# One complex mode at a copper–polyimide interface crack

## Premises and fields

I join two isotropic, linear elastic half-planes in plane strain along $y=0$. Material 1, a model polyimide, fills $y>0$; material 2, copper, fills $y<0$. The crack lies on $x<0$. Its faces are traction-free and unconstrained, so the model permits them to overlap.

With shear moduli $\mu_j$ and Poisson ratios $\nu_j$, I define

$$\beta=\frac{\mu_1(1-2\nu_2)-\mu_2(1-2\nu_1)}{2[\mu_1(1-\nu_2)+\mu_2(1-\nu_1)]},\qquad \varepsilon=\frac{1}{2\pi}\ln\frac{1-\beta}{1+\beta},$$

$$\frac1{E_*}=\frac12\left(\frac{1-\nu_1}{2\mu_1}+\frac{1-\nu_2}{2\mu_2}\right).$$

The smallest model keeps the singular tip mode alone. It has one complex amplitude $K$, hence two real basis functions. At distance $r$ ahead of the tip and $s$ behind it, the standard interface-crack solution is

$$\sigma_{yy}+i\sigma_{xy}=\frac{K r^{i\varepsilon}}{\sqrt{2\pi r}},\qquad \delta_y+i\delta_x=\frac{8K s^{i\varepsilon}}{(1+2i\varepsilon)\cosh(\pi\varepsilon)E_*}\sqrt{\frac{s}{2\pi}},$$

where $\delta$ is the displacement of the upper face minus that of the lower face.

I advance the tip by $d$ at fixed $K$. The closure integrals pair the traction before the advance with the opening after it:

$$G_I=\frac1{2d}\int_0^d\sigma_{yy}(r)\,\delta_y(d-r)\,dr,\qquad G_{II}=\frac1{2d}\int_0^d\sigma_{xy}(r)\,\delta_x(d-r)\,dr.$$

## Closed solution

Write $\sigma=\sigma_{yy}+i\sigma_{xy}$ and $\delta=\delta_y+i\delta_x$. Then $\mathrm{Re}(\sigma\bar\delta)$ gives the sum of the two products, and $\mathrm{Re}(\sigma\delta)$ gives their difference.

For the sum I need

$$\int_0^d r^{-1/2+i\varepsilon}(d-r)^{1/2-i\varepsilon}dr=d\left(\tfrac12-i\varepsilon\right)\frac{\pi}{\cosh\pi\varepsilon}.$$

The factor $1-2i\varepsilon$ cancels, leaving

$$G_I+G_{II}=G=\frac{|K|^2}{E_*\cosh^2\pi\varepsilon}.$$

In this model the total is therefore independent of $d$ at every $d$.

For the difference, the phases add instead of cancelling:

$$\int_0^d r^{-1/2+i\varepsilon}(d-r)^{1/2+i\varepsilon}dr=d^{1+2i\varepsilon}\,\frac{\Gamma(\frac12+i\varepsilon)^2}{2\,\Gamma(1+2i\varepsilon)}.$$

I choose a fixed reference length $L$ and set $KL^{i\varepsilon}=k_1+ik_2=|K|e^{i\psi}$. Using $|\Gamma(\frac12+i\varepsilon)|^2=\pi/\cosh\pi\varepsilon$, I obtain

$$G_I-G_{II}=A\cos\left(2\varepsilon\ln\frac dL+f\right),\qquad A=\rho G,\qquad f=2\psi+\eta,$$

$$\rho=\sqrt{\frac{\sinh2\pi\varepsilon}{2\pi\varepsilon(1+4\varepsilon^2)}},\qquad \eta=2\arg\Gamma(\tfrac12+i\varepsilon)-\arg\Gamma(2+2i\varepsilon).$$

The arguments are continuous in $\varepsilon$ and vanish at $\varepsilon=0$. Thus $A$ and $f$ are fixed by the load, the elastic constants and the chosen $L$.

## The same result as a two-by-two matrix

Let $\theta=2\varepsilon\ln(d/L)+\eta$ and $k=(k_1,k_2)^T$. Then $G_I=k^TM_Ik$, with

$$M_I=\frac{1}{2E_*\cosh^2\pi\varepsilon}\left[\begin{pmatrix}1&0\\0&1\end{pmatrix}+\rho\begin{pmatrix}\cos\theta&-\sin\theta\\-\sin\theta&-\cos\theta\end{pmatrix}\right].$$

The eigenvalues are $(1\pm\rho)/(2E_*\cosh^2\pi\varepsilon)$, independent of $d$. The eigenvector of the upper one is $(\cos\frac\theta2,-\sin\frac\theta2)^T$. Changing $d$ turns the axes of the quadratic form and leaves its eigenvalues alone.

For $\varepsilon\ne0$, the inequality $\sinh z>z+z^3/6$ at $z=2\pi|\varepsilon|$ gives

$$\frac{\sinh z}{z}>1+\frac{2\pi^2}{3}\varepsilon^2>1+4\varepsilon^2.$$

Hence $\rho>1$, and the lower eigenvalue is negative. A single closure integral can be negative although the total is positive.

## Numbers

For copper I take the compiled room-temperature constants listed by D. N. Blaschke: $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. I make the copper isotropic by the Voigt average:

$$B=\frac{C_{11}+2C_{12}}3,\qquad \mu_2=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \nu_2=\frac{3B-2\mu_2}{2(3B+\mu_2)}.$$

This gives $\mu_2$ = 54.8 GPa and $\nu_2$ = 0.323. The model polyimide has an assumed Young's modulus $Y_1$ = 3 GPa and an assumed Poisson ratio $\nu_1$ = 0.35, with $\mu_1=Y_1/[2(1+\nu_1)]$. The numbers below belong to this model pair.

| Quantity | Value |
|---|---:|
| $\beta$ | −0.221 |
| $\varepsilon$ | 0.0714 |
| $\rho$ | 1.0066 |
| $\eta$ (rad) | −0.339 |

I prescribe $G$ = 4 J/m², $L$ = 100 nm and $k_1=k_2>0$, so $\psi=\pi/4$. The one-mode closure integrals are:

| $d$ (nm) | $G_I$ (J/m²) | $G_{II}$ (J/m²) | $G_I-G_{II}$ (J/m²) |
|---:|---:|---:|---:|
| 1 | 3.69 | 0.310 | 3.38 |
| 10 | 3.25 | 0.753 | 2.49 |
| 100 | 2.67 | 1.33 | 1.34 |
| 1000 | 2.02 | 1.98 | 0.0408 |
| 10000 | 1.37 | 2.63 | −1.26 |

One unchanged tip field is mostly mode II at the largest step in the table and mostly mode I at the smallest. The two shares are equal at $d=Le^{-\eta/(2\varepsilon)}$, which is 1070 nm. Between the largest and smallest steps the matrix axes turn by 37.7 degrees.

As the closure step grows, $G_I$ falls and $G_{II}$ rises until they cross at the marked step, while their sum stays constant. The curves are the one-mode closure integrals for the model pair against $d$ on a logarithmic axis, with $G$ = 4 J/m², $L$ = 100 nm and $\psi=\pi/4$ held fixed.

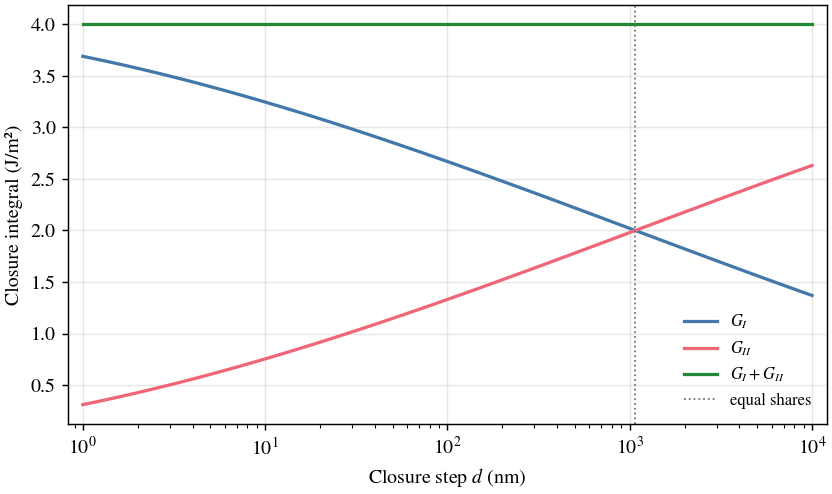

## Comparison with the general statement

To see what a finite crack adds, I take a centre crack of half-length $\ell$ under a remote interface traction $T=\sigma_{yy}^\infty+i\sigma_{xy}^\infty$. The remote parallel stresses are chosen to keep the bonded half-planes compatible. With $x$ now measured from the crack centre, the standard solution is

$$\sigma=T\,\frac{x+2i\varepsilon\ell}{\sqrt{x^2-\ell^2}}\left(\frac{x-\ell}{x+\ell}\right)^{i\varepsilon},\qquad \delta=\frac{4T\sqrt{\ell^2-x^2}}{E_*\cosh\pi\varepsilon}\left(\frac{\ell-x}{\ell+x}\right)^{i\varepsilon},$$

ahead of the right tip and on the crack, respectively. Its amplitude is $K=T(1+2i\varepsilon)\sqrt{\pi\ell}\,(2\ell)^{-i\varepsilon}$.

I advance the right tip by $d$ at fixed $T$. The new half-length is $\ell+d/2$, and the new centre lies $d/2$ to the right. Relative to the one-mode product, $\sigma\delta$ acquires the factor

$$F(r)=\left[1+\frac{r}{(1+2i\varepsilon)\ell}\right]\left(1+\frac r{2\ell}\right)^{-2i\varepsilon}=1+O(r/\ell).$$

In $\sigma\bar\delta$ the second factor drops out, and the beta integrals give

$$G_I+G_{II}=G\left(1+\frac d{4\ell}\right),\qquad G_I-G_{II}=A\cos\left(2\varepsilon\ln\frac dL+f\right)+O\!\left(\frac{Gd}{\ell}\right).$$

Here $G$ belongs to the crack before its advance. For $\ell$ = 0.1 mm and the same initial $KL^{i\varepsilon}$, numerical integration of the difference and the closed total give:

| $d$ (nm) | $G_I-G_{II}$ (J/m²) | $G_I+G_{II}$ (J/m²) |
|---:|---:|---:|
| 1 | 3.38 | 4.000 |
| 100 | 1.34 | 4.001 |
| 10000 | −1.28 | 4.100 |

In each of these rows the difference departs from its one-mode value by less than $Gd/\ell$.

The argument extends to any interface crack with $K\ne0$ whose traction and opening on the closure interval equal the one-mode fields up to relative corrections $O(d/\ell)$, uniformly in $r$. The total then tends to $G$, and the difference approaches the logarithmic cosine.

For $\varepsilon>0$, as here, I choose

$$d_n=L\exp\left(-\frac{f+n\pi}{2\varepsilon}\right),\qquad n=0,1,2,\ldots$$

These steps tend to zero, while the cosine equals $(-1)^n$. The fraction $G_I/(G_I+G_{II})$ therefore approaches $(1+\rho)/2$ along even $n$ and $(1-\rho)/2$ along odd $n$. Since these values differ, the mode split has no limit. Successive $d_n$ differ by the factor $e^{\pi/(2\varepsilon)}$, which is 3.59 × 10⁹ for this pair.

For this model pair, the closure split of a given nonzero tip load thus depends on the step $d$. The values of $G$ and $\psi$, with $L$ stated, specify that load without a step.